# Two-point model of edge-noise removal

I take the smallest edge that has both a mean and a ripple: two scan points a step $d$ apart. Deviations are measured from fixed, known reference lines, positive to the right, and no mean is subtracted from the data. The true deviations are

$$l=(a,-a),\qquad r=(-b,b)$$

for the left and right edges. Each detected position carries an error $+s_n$ or $-s_n$ with equal probability, independent between points and edges. I write $\sigma^2$ for the mean square deviation over the points, averaged over the errors.

**One edge.** The left edge has four equally likely error patterns:

| Errors | Mean square over the two points |
|---|---|
| $(+,+)$ | $a^2+s_n^2$ |
| $(+,-)$ | $(a+s_n)^2$ |
| $(-,+)$ | $(a-s_n)^2$ |
| $(-,-)$ | $a^2+s_n^2$ |

Their average is

$$\sigma_{\rm meas}^2=a^2+s_n^2,\qquad \sigma_{\rm true}^2=a^2=\sigma_{\rm meas}^2-s_n^2 .$$

**Spectrum.** For $N$ points $x_j$, I use the two-sided density

$$P_k=\frac dN\left\langle\Big|\sum_{j=0}^{N-1}x_j e^{-2\pi i jk/N}\Big|^2\right\rangle,\qquad \sigma^2=\frac1{Nd}\sum_{k=0}^{N-1}P_k ,$$

with frequencies in cycles per length and bin width $1/(Nd)$. For $N=2$ the measured left edge gives

$$P_0=s_n^2d,\qquad P_1=2a^2d+s_n^2d .$$

The noise adds the same floor $s_n^2d$ to both bins. Summing and dividing by $2d$ returns $a^2+s_n^2$.

**Width.** The width deviation is $r-l$, with true values $\mp(a+b)$. Its error is the difference of two independent errors, so the variances add:

$$\sigma_{w,\rm meas}^2=(a+b)^2+2s_n^2,\qquad \sigma_{w,\rm true}^2=\sigma_{w,\rm meas}^2-2s_n^2 .$$

The width floor is $2s_n^2d$.

**Resist mask against etched silicon.** I assume a step of 2 nm and the values of $a$, $b$ and $s_n$ below; the results belong to this model.

| Quantity | Resist mask | Etched silicon |
|---|---|---|
| $a$ (nm), assumed | 1.4 | 1.5 |
| $b$ (nm), assumed | 0.8 | 0.9 |
| $s_n$ (nm), assumed | 1.0 | 0.4 |
| Edge floor (nm³) | 2 | 0.320 |
| Measured edge $\sigma$ (nm) | 1.72 | 1.55 |
| Corrected edge $\sigma$ (nm) | 1.40 | 1.50 |
| Measured width $\sigma$ (nm) | 2.62 | 2.47 |
| Corrected width $\sigma$ (nm) | 2.20 | 2.40 |

The raw values make the silicon look smoother than its mask. The corrected values reverse the order, for the edge and for the width.

How much noise does it take to make the mask's edge look rougher than the silicon's? The plot varies $s_n$ for the mask alone, with its $a$ fixed at 1.4 nm, and compares it with the measured silicon edge at $a=$ 1.5 nm and $s_n=$ 0.4 nm. The mask's measured $\sigma$ passes the silicon's at $s_n=$ 0.67 nm, while its corrected $\sigma$ stays level.

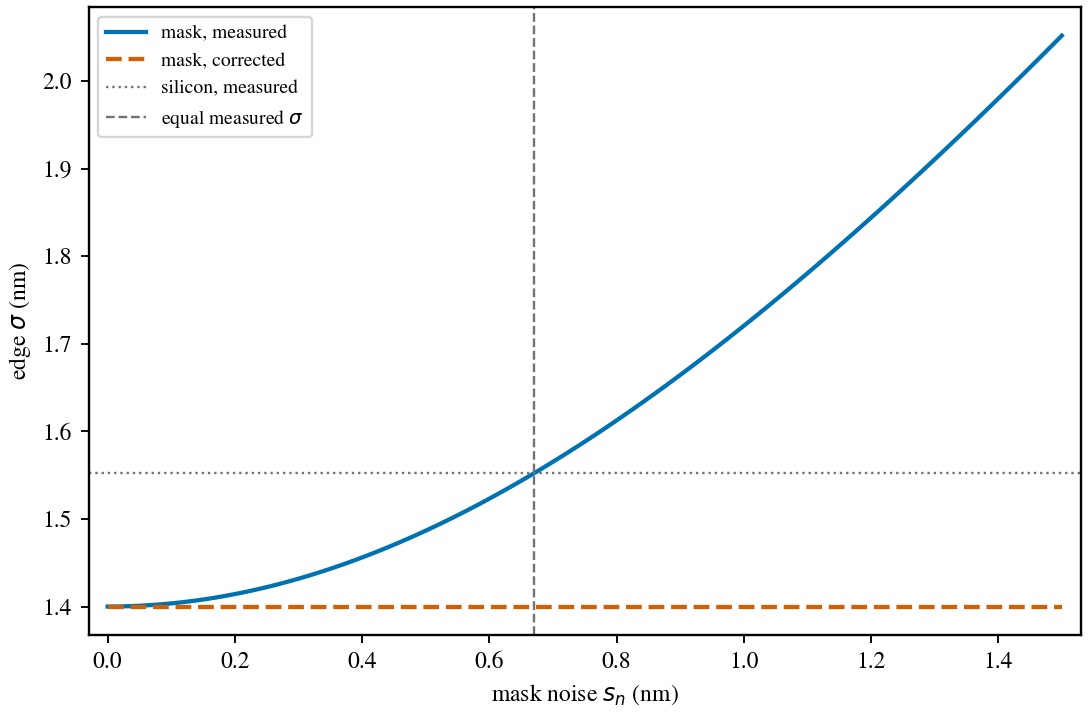

The subtraction holds for the average over errors, not for each scan. In the mask's $(-,+)$ pattern, the mean square minus $s_n^2$ is −0.840 nm², which cannot be a variance.

**General statement.** For any $N$, let the errors $e_j$ have zero mean, be independent of the true edge, and satisfy $\langle e_ie_j\rangle=s_n^2\delta_{ij}$. The cross terms with the true edge average to zero, and the noise part is

$$P_k^{\rm noise}=\frac dN\sum_{j=0}^{N-1}s_n^2=s_n^2d$$

for every $k$. Summed over $N$ bins of width $1/(Nd)$, it contributes $s_n^2$. Independent errors of equal variance on the two edges double this for the width. Setting $N=2$ gives the floors and both subtractions found above.